Kernels, epikernels and symmetry-enforced extrema of Jahn–Teller surfaces

Conventions

I treat the nuclear coordinates as classical parameters and study static energy surfaces. A finite point group G acts on a real space of distortions Q by orthogonal matrices D(g), and Q = 0 is the symmetric configuration. The stabiliser of Q is the group of all g with D(g)Q = Q; it is the symmetry left after the distortion. The kernel is the group of operations that fix every Q. An epikernel is a stabiliser of a nonzero Q that is larger than the kernel. For a subgroup H, Fix(H) is the linear space of all Q that every element of H leaves unchanged.

For the cubic group Oh and the icosahedral group Ih, I write a distortion as a dimensionless real symmetric traceless 3×3 matrix. An operation with the 3×3 matrix R sends Q to RQRᵀ, and the scalar product is tr(QQ′). The five components transform like the spherical harmonics with l = 2, so a rotation by φ has the character

χ(φ) = 1 + 2 cos φ + 2 cos 2φ.   (1)

Inversion acts trivially. Every stabiliser is therefore a group of proper rotations times Ci, and averages over it can be taken over its rotations. With 𝟙 the unit matrix, I define for unit vectors n and m

P(n) = nnᵀ − 𝟙/3,   tr[P(n)P(m)] = (n·m)² − 1/3.   (2)

P(n) has the eigenvalue 2/3 along n and −1/3 twice across it, and nᵀQn = tr[P(n)Q].

Problem 1. The gradient on a fixed space

Let V(D(g)Q) = V(Q) for all g in G. Show that ∇V lies in Fix(H) at every point of Fix(H) where V is differentiable. Find the dimension of Fix(H), and draw the consequence when it is one.

Solution. I differentiate the invariance condition with respect to Q:

D(g)ᵀ ∇V(D(g)Q) = ∇V(Q).

For g in H and Q in Fix(H) the two gradients are taken at the same point. Since D(g) is orthogonal,

D(g) ∇V(Q) = ∇V(Q) for all g in H.   (3)

So ∇V(Q) lies in Fix(H). The gradient of V restricted to Fix(H) is the orthogonal projection of ∇V onto that space, and by (3) the projection removes nothing. A stationary point of the restriction is thus stationary in the whole space, provided V is differentiable there.

The average of D(g) over H is the projector onto Fix(H). Its trace gives

dim Fix(H) = (1/|H|) Σ tr D(g),   (4)

with the sum over H.

Now let Fix(H) be a line with unit vector Q₁, and put v(s) = V(sQ₁). Equation (3) becomes

∇V(sQ₁) = v′(s) Q₁.   (5)

All transverse derivatives vanish, whatever the coupling constants in V. I call such a line a symmetry-enforced direction: the search for a stationary point on it is the single equation v′(s) = 0.

Suppose v is continuous, falls below v(0) for some s > 0 and tends to +∞ for s → +∞. Then it has a minimum at some s > 0, and if V is differentiable at that point, the point is stationary. If its stabiliser is H, the group carries it into |G|/|H| stationary points of equal energy.

Problem 2. When a Jahn–Teller surface is differentiable

Let V(Q) be the lowest eigenvalue of a real symmetric electronic matrix M(Q), polynomial in Q, with M(D(g)Q) = Γ(g)M(Q)Γ(g)ᵀ for an orthogonal representation Γ. Find a condition under which Problem 1 applies. Test it on a triplet that transforms like a vector, Γ = R, with the linear coupling

M(Q) = ½κ tr(Q²) 𝟙 − FQ,   κ > 0, F > 0.   (6)

Solution. Similar matrices have the same eigenvalues, so V is invariant. A simple root of the characteristic polynomial is a smooth function of Q by the implicit function theorem. Problem 1 therefore applies wherever a gap separates the lowest level from the next.

For (6) I take a real unit electronic vector c and complete the square with (2):

cᵀMc = ½κ tr[(Q − (F/κ)P(c))²] − F²/(3κ).

V is the minimum of this expression over c. Hence V ≥ −F²/(3κ), with equality on the continuous trough Q = (F/κ)P(c).

Next I follow the line Q = sP(ẑ). It is fixed by the group D4h with fourfold axis z, and (1) and (4) give dim Fix(D4h) = (5 − 2 + 5)/8 = 1. For s > 0 the lowest level is simple and v = κs²/3 − 2Fs/3. Its minimum at s = F/κ lies on the trough and is stationary.

For s < 0 the lowest level is double and v = κs²/3 + Fs/3, with a minimum at s = −F/(2κ). Adding t·diag(1, −1, 0) to Q at this point gives

V = −F²/(12κ) − F|t| + κt².

The surface falls linearly on both sides, so this minimum along the line is no stationary point of V. I must therefore check the gap at each candidate.

Problem 3. The cubic modes

Find the kernels and epikernels of eg and t2g in Oh. Then restrict (6) to t2g and decide whether a symmetry-enforced stationary point has to be a minimum.

Solution. Oh consists of the 48 signed permutation matrices. They keep the diagonal part of Q, which is eg, separate from the off-diagonal part, which is t2g.

For eg I write Q = diag(d₁, d₂, d₃) with zero sum. Sign changes do nothing, and permutations permute the entries. The kernel is the group of the eight sign changes, D2h with twofold axes x, y, z. A larger stabiliser requires two equal entries, so Q is a multiple of P(x̂), P(ŷ) or P(ẑ). The epikernel is D4h, its fixed space is a line, and each orbit has 48/16 = 3 points.

For t2g I use (ξ, η, ζ) = (Q_yz, Q_zx, Q_xy). The group permutes these three numbers and changes an even number of their signs. This gives 24 distinct maps, the symmetry group of a regular tetrahedron in (ξ, η, ζ) space. The kernel has order 48/24 = 2 and is Ci. The points with a larger stabiliser fill the six mirror planes of the tetrahedron, which contain its rotation axes. Up to equivalence there are three cases:

• (s, s, s) has the stabiliser D3d, a fixed line and an orbit of 4 points.
• (0, 0, s) has the stabiliser D2h, a fixed line and an orbit of 6 points. The twofold axes of this D2h are (0, 0, 1), (1, 1, 0) and (1, −1, 0), so it differs from the kernel of eg.
• The remaining points (t, t, s) have the stabiliser C2h, a fixed plane and an orbit of 12 points.

The enforced directions are thus D4h for eg, and D3d and D2h for t2g.

On the D3d line Q has the eigenvalues 2s, −s, −s. For s > 0, (6) gives v = 3κs² − 2Fs, with the minimum −F²/(3κ) at s = F/(3κ). This reaches the lower bound of Problem 2, so the four points are global minima.

On the D2h line the eigenvalues are s, 0, −s. For s > 0, v = κs² − Fs, with the minimum −F²/(4κ) at s = F/(2κ). The lowest level is simple, so the point is stationary. To leave the line I take (t, t, s) with small t. In the basis (1, 1, 0)/√2 and ẑ, Q has the diagonal elements s and 0 and the off-diagonal element √2 t, which gives

V = κs² + 2κt² − F[s/2 + √(s²/4 + 2t²)].

At s = F/(2κ) this is −F²/(4κ) − 2κt² + O(t⁴). The D2h point is a saddle: equation (5) leaves the sign of the transverse curvature open.

Problem 4. The icosahedral mode hg

Find the kernel, the epikernels and the enforced directions of the five-dimensional space in Ih.

Solution. The rotation group I contains the identity, 24 rotations of order five, 20 of order three and 15 of order two. By (1) their characters are 5, 0, −1 and 1. The mean of χ² is (25 + 20 + 15)/60 = 1, so the representation is irreducible; it is hg. No rotation but the identity has χ = 5, so the kernel is Ci.

The group I is isomorphic to the alternating group on five objects, whose subgroups up to conjugacy are C1, C2, C3, C5, D2, D3, D5, T and I. I add inversion to each and apply (4):

H | dim Fix(H)
Ci | 5
C2h | (5 + 1)/2 = 3
S6 | (5 − 2)/3 = 1
S10 | 5/5 = 1
D2h | (5 + 3)/4 = 2
D3d | (5 − 2 + 3)/6 = 1
D5d | (5 + 5)/10 = 1
Th | (5 − 8 + 3)/12 = 0
Ih | (5 − 20 + 15)/60 = 0

Th and Ih fix no nonzero distortion. S6 and S10 fix the same lines as the groups D3d and D5d that contain them, so they are not stabilisers. D3d and D5d are maximal subgroups and hence epikernels. Their lines are the multiples of P(n), with n a threefold or a fivefold axis.

The groups above D2h are Th and Ih, so every nonzero point of its plane has the stabiliser D2h. In the frame of its twofold axes this plane consists of the diagonal matrices. The three-dimensional Fix(C2h) cannot be covered by finitely many lines and planes, so C2h is an epikernel too.

The epikernels D5d, D3d, D2h and C2h have orbits of 6, 10, 15 and 30 points, since Ih has order 120. The first two give enforced directions. For D2h, equation (3) reduces five stationarity conditions to two.

Problem 5. T1u ⊗ hg on the enforced lines

For a T1u triplet Γ = R, so (6) is a T1u ⊗ hg coupling, and its trough gives all axes the same energy. Construct an icosahedral quadratic coupling and find the D5d and D3d stationary points.

Solution. With τ = (1 + √5)/2 and N² = 1 + τ², I choose the six fivefold axes

n₁, n₂ = (0, ±1, τ)/N,   n₃, n₄ = (τ, 0, ±1)/N,   n₅, n₆ = (±1, τ, 0)/N.

In this frame x, y and z are twofold axes and (1, 1, 1) is a threefold axis. For i ≠ j, (nᵢ·nⱼ)² = 1/5. The matrices Pᵢ = P(nᵢ) therefore have the scalar products

tr(PᵢPⱼ) = (4/5)δᵢⱼ − 2/15.

This Gram matrix has the eigenvalue 0 on (1, …, 1) and the eigenvalue 4/5 five times. So ΣPᵢ = 0, and the Pᵢ span hg; sums over i run from 1 to 6.

I scale the distortion as Q = (F/κ)q and measure energies in E₀ = F²/κ up to the end of Problem 7. The coordinates uᵢ = tr(Pᵢq) then obey

Σuᵢ = 0,   q = (5/4) ΣuᵢPᵢ,   tr(qq′) = (5/4) Σuᵢuᵢ′.   (7)

Ih permutes the Pᵢ and the uᵢ in the same way, so Σuᵢ²Pᵢ transforms like q. My model adds this one quadratic term to (6), with a dimensionless strength γ:

M = ½ tr(q²) 𝟙 − q − (5γ/8) Σuᵢ²Pᵢ,   0 < |γ| < 1.   (8)

On the D5d line q = sP₁, I have u₁ = 2s/3 and the other five uᵢ equal to −2s/15. With ΣPᵢ = 0,

Σuᵢ²Pᵢ = (4/9 − 4/225)s²P₁ = (32/75)s²P₁,

M = (s²/3)𝟙 − (s + 4γs²/15)P₁.

The level with c = n₁ has the energy (1 − 8γ/15)s²/3 − 2s/3. Its minimum is

s₅ = 1/(1 − 8γ/15),   V₅ = −1/[3(1 − 8γ/15)].   (9)

The other two levels lie higher by s₅ + 4γs₅²/15 = s₅(15 − 4γ)/(15 − 8γ), which is positive for |γ| < 1. The six D5d points are therefore stationary in all five coordinates.

On the D3d line q = sP(m), with m = (1, 1, 1)/√3, three of the uᵢ equal +as and three equal −as, where a = 2/(3√5). All the uᵢ² are equal, so the quadratic coupling vanishes and M = (s²/3)𝟙 − sP(m). The level with c = m has its minimum at

s₃ = 1,   V₃ = −1/3.   (10)

The gap is 1, so the ten D3d points are stationary as well.

Problem 6. The D2h plane

Minimise the energy of (8) over q at a fixed electronic vector c. Use the result to find a stationary point in Fix(D2h), and determine whether its direction depends on γ.

Solution. I put pᵢ = (nᵢ·c)² − 1/3. These are the coordinates of P(c), so (2) and (7) give

Σpᵢ = 0,   Σpᵢ² = 8/15,   −1/3 ≤ pᵢ ≤ 2/3.   (11)

The energy ε(q, c) = cᵀMc becomes

ε = (5/8) Σ[(1 − γpᵢ)uᵢ² − 2pᵢuᵢ].

Since 1 − γpᵢ > 1/3, this is a strictly convex quadratic function of q with a unique minimiser q(c). With a Lagrange multiplier for Σuᵢ = 0, the condition is that (1 − γpᵢ)uᵢ − pᵢ be the same for all i. Substitution shows that both the condition and the constraint are met by

uᵢ = (6wᵢ/S − 1)/γ,   wᵢ = 1/(1 − γpᵢ),   S = Σwᵢ.   (12)

At the minimum ε = −(5/8)Σpᵢuᵢ. From wᵢ − 1 = γpᵢwᵢ I get Σpᵢwᵢ = (S − 6)/γ, and the minimum value is

U(c) = −[15/(4γ²)](1 − 6/S).   (13)

By uniqueness, q(c) is fixed by every operation that sends c to ±c. For c on a fivefold or threefold axis it lies on the enforced line, so (13) returns V₅ or V₃.

For c = ẑ it lies in Fix(D2h). The pᵢ are 1/6 + √5/10, 1/6 − √5/10 and −1/3, each twice, and

S = 6(1 − 2γ²/45)/(1 − 2γ²/15 − γ³/135).

Equation (13) then gives

V₂ = −(1 + γ/12)/[3(1 − 2γ²/45)].   (14)

I still need the gap. On Fix(D2h) the matrix M commutes with the three twofold rotations, so it is diagonal, with the levels ε(q, x̂), ε(q, ŷ) and ε(q, ẑ). The threefold rotation about m gives U(x̂) = U(ŷ) = U(ẑ). It permutes the three distinct values of pᵢ cyclically, so by (12) the minimisers q(x̂), q(ŷ) and q(ẑ) are different. Hence

ε(q(ẑ), x̂) > U(x̂) = U(ẑ),

and the same holds for ŷ. The level with c = ẑ is thus the lowest and is simple. It is stationary within the plane, so Problem 1 makes q(ẑ) and its images 15 stationary points of V.

For the direction, (7) and (12) give q_zz = (5/4)Σpᵢuᵢ = −2V₂ and q_xx − q_yy = −γ/[2√5(1 − 2γ²/45)]. Their ratio is

(q_xx − q_yy)/q_zz = −9γ/[√5(12 + γ)].   (15)

The direction within the two-dimensional fixed space turns with γ, while the D5d and D3d directions stay in place.

Problem 7. The global minima

Prove that the global minima of V in the model (8) are the six D5d points for γ > 0 and the ten D3d points for γ < 0.

Solution. V is the minimum of ε over c, and U is its minimum over q, so V and U have the same lowest value. By (13), U falls as S rises. I therefore look for the extremes of S on the unit sphere.

For any k nodes bⱼ with γbⱼ ≠ 1,

1/(1 − γp) = f(p) + [γᵏ/(1 − γp)] ∏ⱼ[(p − bⱼ)/(1 − γbⱼ)],   (16)

where f is a polynomial of degree k − 1 with the leading coefficient γᵏ⁻¹/∏ⱼ(1 − γbⱼ). The reason is that 1 − γᵏ∏ⱼ[(p − bⱼ)/(1 − γbⱼ)] vanishes at p = 1/γ and so is divisible by 1 − γp.

First I take the nodes −2/15, −2/15 and 2/3. Then f is quadratic, and by (11) Σf(pᵢ) is independent of c. The remainder vanishes on a fivefold axis, so this constant is the value S₅ of S there:

S − S₅ = −γ³ Σ(pᵢ + 2/15)²(2/3 − pᵢ)wᵢ / [(1 + 2γ/15)²(1 − 2γ/3)].   (17)

No term of the sum is negative. The sum vanishes when every pᵢ is −2/15 or 2/3. By Σpᵢ = 0 one of them is then 2/3, which puts c on a fivefold axis.

Next I take the nodes a, a, −a and −a. Now f is cubic, and I need Σpᵢ³. With B = ∏ᵢ(nᵢ·c), multiplying out in the components of c and using c·c = 1 gives

Σpᵢ³ = 2/45 − 6√5 B,

Σ(pᵢ² − a²)² = (8/15)(2/45 − 6√5 B).

So Σpᵢ³ = (15/8)Σ(pᵢ² − a²)², which vanishes on a threefold axis. With S₃ the value of S there, (16) yields

S − S₃ = γ³ Σ(pᵢ² − a²)²(15/8 + γwᵢ) / (1 − γ²a²)².   (18)

For |γ| < 1, (11) gives γwᵢ > −3/2, so each factor 15/8 + γwᵢ is positive. The sum vanishes when three pᵢ equal a and three equal −a. Of these 20 sign patterns, ten are the matrices P(m) of the ten threefold axes. The other ten are the matrices −P(m), whose eigenvalues differ from those of any P(c). Equality thus puts c on a threefold axis.

For c on neither kind of axis, (17) and (18) give

V₅ < U(c) < V₃ for 0 < γ < 1,

V₃ < U(c) < V₅ for −1 < γ < 0.   (19)

This proves the claim, and it places V₂ strictly between V₅ and V₃.

Problem 8. The C60 monoanion

Model the C60 monoanion as one electron in a T1u triplet of an Ih framework, coupled by (8) to a single hg mode, with no spin-dependent terms. Take the assumed model parameters κ = 100 meV, F = 150 meV and γ = ±0.3. Find the energies of the D5d, D3d and D2h points and the number of unstable directions at each.

Solution. I first reduce the stability question from five dimensions to two. At each of these points ε(q, c) is stationary both in q and in the two angles of c. The q block of its Hessian is positive definite by convexity, and the c block is positive definite because of the gap. Eliminating c leaves the Hessian of V, and eliminating q leaves the Hessian of U. By Sylvester's law of inertia, V and U have the same number of negative curvatures.

One great circle, c = (0, sin θ, cos θ), supplies all the curvatures of U. It passes through ẑ at θ = 0, through n₁ at tan θ = 1/τ, through the threefold axis along n₁ + n₅ + n₆ at tan θ = τ², and through ŷ at θ = π/2.

On a fivefold or threefold axis the rotational symmetry makes the two curvatures equal, so both are d²U/dθ² at that angle. At ẑ the mirror planes make the Hessian diagonal, and the curvature toward ŷ is d²U/dθ² at θ = 0. The cyclic permutation that takes ẑ to ŷ takes x̂ to ẑ, so the curvature toward x̂ is d²U/dθ² at θ = π/2.

The energy unit is E₀ = 225 meV, and the trough of the linear coupling lies at −E₀/3 = -75.0 meV. I take the energies from (9), (10) and (14), and the curvatures from differentiating (13) twice along the circle. For D2h the curvature toward ŷ is listed first. All these values belong to the model with its assumed parameters.

For γ = +0.3:

Symmetry | points | energy (meV) | curvatures of U (meV/rad²) | unstable directions
D5d | 6 | -89.3 | 194, twice | 0
D2h | 15 | -77.2 | −195 and 72.6 | 1
D3d | 10 | -75.0 | −105, twice | 2

For γ = −0.3:

Symmetry | points | energy (meV) | curvatures of U (meV/rad²) | unstable directions
D3d | 10 | -75.0 | 76.5, twice | 0
D2h | 15 | -73.4 | 142 and −52.6 | 1
D5d | 6 | -64.7 | −140, twice | 2

For positive γ the model anion has six D5d minima with an electronic gap of 293 meV. The D2h saddles lie 12.1 meV above them. The unstable direction at ẑ tilts c toward ±ŷ, in the plane of the fivefold axes n₁ and n₂.

For negative γ it has ten D3d minima with a gap of 225 meV. The D2h saddles lie 1.58 meV above them. The unstable direction at ẑ now tilts c toward ±x̂, in the plane of the threefold axes (±1, 0, τ²).

Between the two cases the ratio (15) at the D2h saddle changes from −0.0982 to 0.103, so its distortion turns within the fixed plane. The D5d and D3d distortions keep the form sP(n) in both cases, as their one-dimensional fixed spaces require, and the sign of γ decides which of the two holds the minima.

The plot below shows U from (13) along the great circle c = (0, sin θ, cos θ), for γ = ±0.3 and E₀ = 225 meV. The extrema on the fivefold and threefold axes keep their angles but exchange the roles of minimum and maximum when γ changes sign, and both curves touch the trough energy −E₀/3 on the threefold axis. The two ends are equivalent D2h points, and each curve bends upward at one end and downward at the other, which identifies these points as saddles.

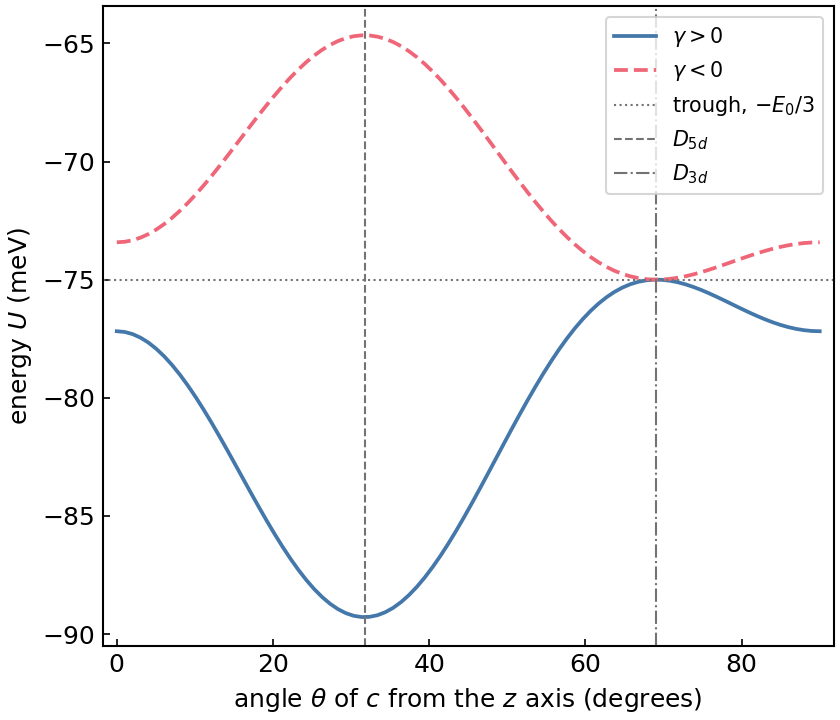

